Appendix: Collisionless heating by the high frequency in a sheath set by the low frequency

A current-driven discharge carries a low-frequency (LF) current density of amplitude J_l at ω_l and a high-frequency (HF) one of amplitude J_h at ω_h. This appendix derives the mean power per unit electrode area, S_h, that the HF current gives to the electrons at one sheath, and its dependence on the LF sheath voltage.

**Premises and conventions**

T_e is in energy units, e > 0, m and M are the electron and ion masses, and v̄ = (8T_e/πm)^½. The x axis points from the plasma to the electrode.

(a) Singly charged ions enter the sheath at x = 0 with density n_s and the Bohm speed u_B = (T_e/M)^½. They cross it without collisions or ionisation and respond to the time-averaged field alone.

(b) The electrons end at a sharp edge s(t). For x < s the electron density equals the ion density n(x) and the field is set to zero; for x > s there are no electrons. The edge moves between x = 0 and the electrode at x = s_m.

(c) The total current density is J(t) = J_l sin ω_l t + J_h cos ω_h t, positive when the edge moves toward the electrode. The ratio 2ω_h/ω_l is not an integer. The lowest order is kept in ω_l/ω_h and in ε = (J_h/ω_h)/(J_l/ω_l), the ratio of the two charge displacements. The LF current alone then fixes the ion profile and the edge position at which the HF term is evaluated.

(d) The edge reflects electrons elastically in its own frame. Incident electrons have an undrifted Maxwellian distribution f(v) with density parameter n(s), and the edge speed u = ds/dt satisfies |u| ≪ v̄.

**Step 1. Ion density in the LF sheath**

For x > s, Gauss's law gives E = (e/ε₀)∫n dx′ from s to x, so ε₀∂E/∂t = −e n(s) u. This displacement current carries J, hence

e n(s) u = J.  (1)

For the LF part put θ = ω_l t and s₀ = J_l/(e n_s ω_l). Let φ(x), between 0 and π, be the phase at which the edge passes x. With g = n_s/n, equation (1) becomes

dx/dφ = s₀ g sin φ.  (2)

The charge uncovered between s and x is e n_s s₀ (cos θ − cos φ), and x lies in the sheath while |θ| < φ. Averaging the field over one LF period gives

Ē = (1/2π) ∫ (e n_s s₀/ε₀)(cos θ − cos φ) dθ, from −φ to φ
 = (e n_s s₀/πε₀)(sin φ − φ cos φ).  (3)

Ion continuity, n u_i = n_s u_B, gives u_i = u_B g. The ion momentum equation M u_i du_i/dx = eĒ is therefore T_e g dg/dx = eĒ. Inserting (2) and (3) cancels one factor g:

dg/dφ = H_l sin φ (sin φ − φ cos φ),
H_l = s₀²/(πλ_D²), λ_D² = ε₀T_e/(e²n_s).  (4)

With g(0) = 1, integration yields

n_s/n = g(φ) = 1 + H_l [φ/2 + (φ/4) cos 2φ − (3/8) sin 2φ].  (5)

At the electrode g(π) = 1 + 3πH_l/4, so the ion density there falls as H_l grows.

**Step 2. Voltage and thickness**

Let V_l be the time-averaged voltage across the LF sheath. Ion energy conservation, eV_l = ½M(u_i² − u_B²) at s_m, gives

eV_l/T_e = ½[(1 + 3πH_l/4)² − 1],
H_l = (4/3π)[(1 + 2eV_l/T_e)^½ − 1].  (6)

Thus H_l → (4/3π)(2eV_l/T_e)^½ for H_l ≫ 1. The instantaneous LF voltage is

V(θ) = πH_l (T_e/e) ∫ (cos θ − cos φ) g sin φ dφ, from θ to π, for 0 ≤ θ ≤ π.

In the same limit g − 1 dominates the integral and is proportional to H_l, so V(θ) keeps its shape and scales as H_l²T_e/e. The LF voltage amplitude is then proportional to V_l, and the scalings below hold for either measure.

Integrating (2) from 0 to π gives the full width

s_m = s₀(2 + 5πH_l/12).  (7)

The instantaneous thickness is d = s_m − s. Integration by parts gives its mean over the LF period:

d̄ = (1/π) ∫ φ (dx/dφ) dφ, from 0 to π
 = s₀(1 + aH_l), a = 5π/12 − 32/(27π).  (8)

For H_l ≫ 1, equations (4), (6) and (7) combine to Child's law with a modified coefficient,

e n_s u_B = (200/243) ε₀ (2e/M)^½ V_l^(3/2)/s_m²,

so at fixed n_s and T_e the width grows as V_l^(3/4).

**Step 3. Power at the moving edge**

An electron arriving with velocity v > u leaves with 2u − v. It gains the energy ½m[(2u − v)² − v²] = −2mu(v − u). Such electrons arrive at the rate (v − u) f(v) dv per unit area, so

S(t) = −2mu ∫ (v − u)² f(v) dv, from u to ∞.  (9)

To first order in u the integral is n T_e/(2m) − n v̄u/2, where n = n(s). Therefore

S(t) = −n u T_e + m n v̄ u² = −T_e J/e + m v̄ J²/(e² n(s)),  (10)

where the last form uses (1). The first term is linear in J and averages to zero.

In the second term, 1/n(s) = g/n_s contains the frequencies kω_l with integer k. The product of the LF and HF currents would need kω_l = ω_h to leave a mean, and the part of J_h² cos² ω_h t at 2ω_h would need kω_l = 2ω_h. Premise (c) excludes both. The remaining HF contribution is

S_h = ½ m v̄ J_h²/(e² n_s) ⟨g⟩.

The phase average of (5) is ⟨g⟩ = 1 + πH_l/4, because the terms in φ cos 2φ and sin 2φ integrate to zero over 0 to π. With u_h = J_h/(e n_s), the HF edge speed at density n_s,

S_h = ½ m n_s v̄ u_h² (1 + πH_l/4).  (11)

The coupling follows from current continuity: at lower ion density the same J_h requires a faster edge. The speed squared rises as 1/n², while the number of electrons struck falls as n, which leaves 1/n.

The prefactor ½ belongs to premise (d). Incident and reflected electrons together have density n(1 − 4u/πv̄) to first order. If the incident density parameter is instead raised to n(1 + 4u/πv̄), so that their sum equals n to this order, the first term of (10) acquires −½m n v̄u². S_h is then halved, and its dependence on H_l is unchanged.

**Step 4. Fixed HF current and fixed HF voltage**

At fixed J_h, n_s and T_e, equations (6) and (11) give for H_l ≫ 1

S_h → (1/6) m n_s v̄ u_h² (2eV_l/T_e)^½ ∝ V_l^½.  (12)

For the HF voltage, differentiate V = ∫E dx from s to s_m. Since E(s) = 0 and ∂E/∂t = −J/ε₀ in the sheath, dV/dt = −J d/ε₀. To first order in ε, the HF charge displacement (J_h/ω_h) sin ω_h t therefore changes V by −(J_h/ω_h) sin ω_h t · d(θ)/ε₀. The oscillation of d produces sidebands, and its mean gives the amplitude at ω_h:

V_h = J_h d̄/(ε₀ω_h).  (13)

Eliminating J_h from (11) with (8) and (13), and using e²n_s s₀² = πH_l ε₀T_e from (4),

S_h = m v̄ ε₀ ω_h² V_h² (1 + πH_l/4) / [2πH_l T_e (1 + aH_l)²].  (14)

For H_l ≫ 1 this becomes

S_h → 9π² m v̄ ε₀ ω_h² V_h² / (256 a² e V_l) ∝ ω_h² V_h²/V_l.  (15)

The sign of the coupling thus depends on what is held fixed. At fixed V_h the wider sheath lowers J_h² as V_l^(−3/2), which outweighs the factor V_l^½ in (12).

**Numerical illustration**

Take frequencies of 2 and 27.12 MHz in N₂ at 1 Pa and 300 K, with N₂⁺ ions of mass 28.01 amu. The model sheath has assumed values T_e = 3 eV and n_s = 2 × 10¹⁵ m⁻³, and is driven by J_l = 3.5 A/m² and J_h = 5 A/m². Then 2ω_h/ω_l = 27.12, which is not an integer, and ε = 0.105.

Equation (4) gives s₀ = 0.869 mm and H_l = 2.90. It follows that V_l = 90.6 V, s_m = 5.04 mm and V_h = 10.7 V. The edge speed stays below 0.18 v̄.

For an assumed ion collision cross-section σ = 5 × 10⁻¹⁹ m², the mean free path kT_g/(pσ) is 8.28 mm, so s_m is 0.61 of it. The ion plasma frequency at n_s is 0.89 of ω_l. Neither ratio is small, so premise (a) is imposed on this model sheath, not implied by its parameters.

With u_h = 1.56 × 10⁴ m/s and v̄ = 1.16 × 10⁶ m/s, equation (11) gives

S_h = 0.843 W/m²,

which is 3.28 times the value at H_l = 0.

Doubling V_l at the same n_s and T_e raises H_l to 4.26 and requires J_l = 4.24 A/m². At fixed J_h, S_h is multiplied by 1.33, against √2 from (12). At fixed V_h it is multiplied by 0.501, against ½ from (15).

S_h rises with V_l at fixed J_h and falls at fixed V_h, and the two curves cross at the model sheath, where V_l = 90.6 V. They show (11) with J_h = 5 A/m² and (14) with V_h = 10.7 V, with H_l taken from (6) and n_s, T_e and ω_h held at the values above.

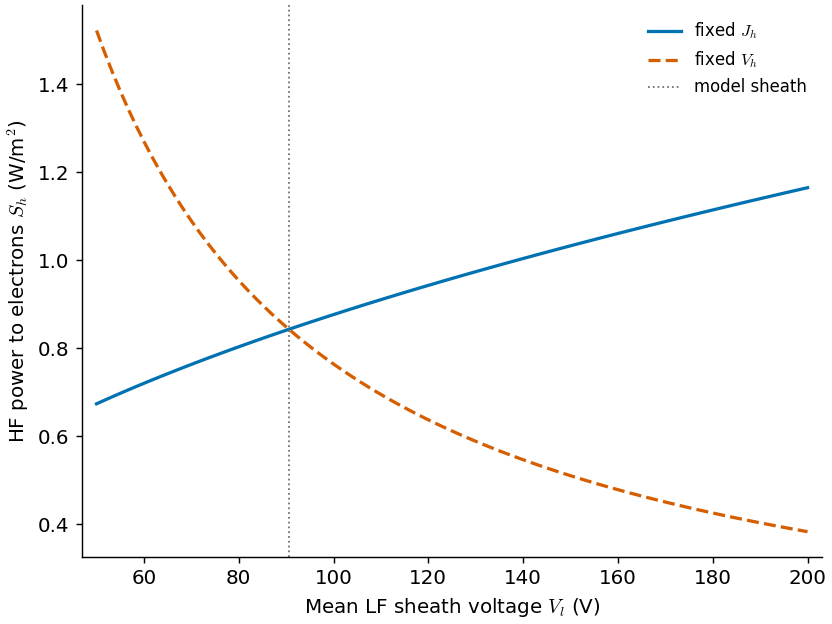

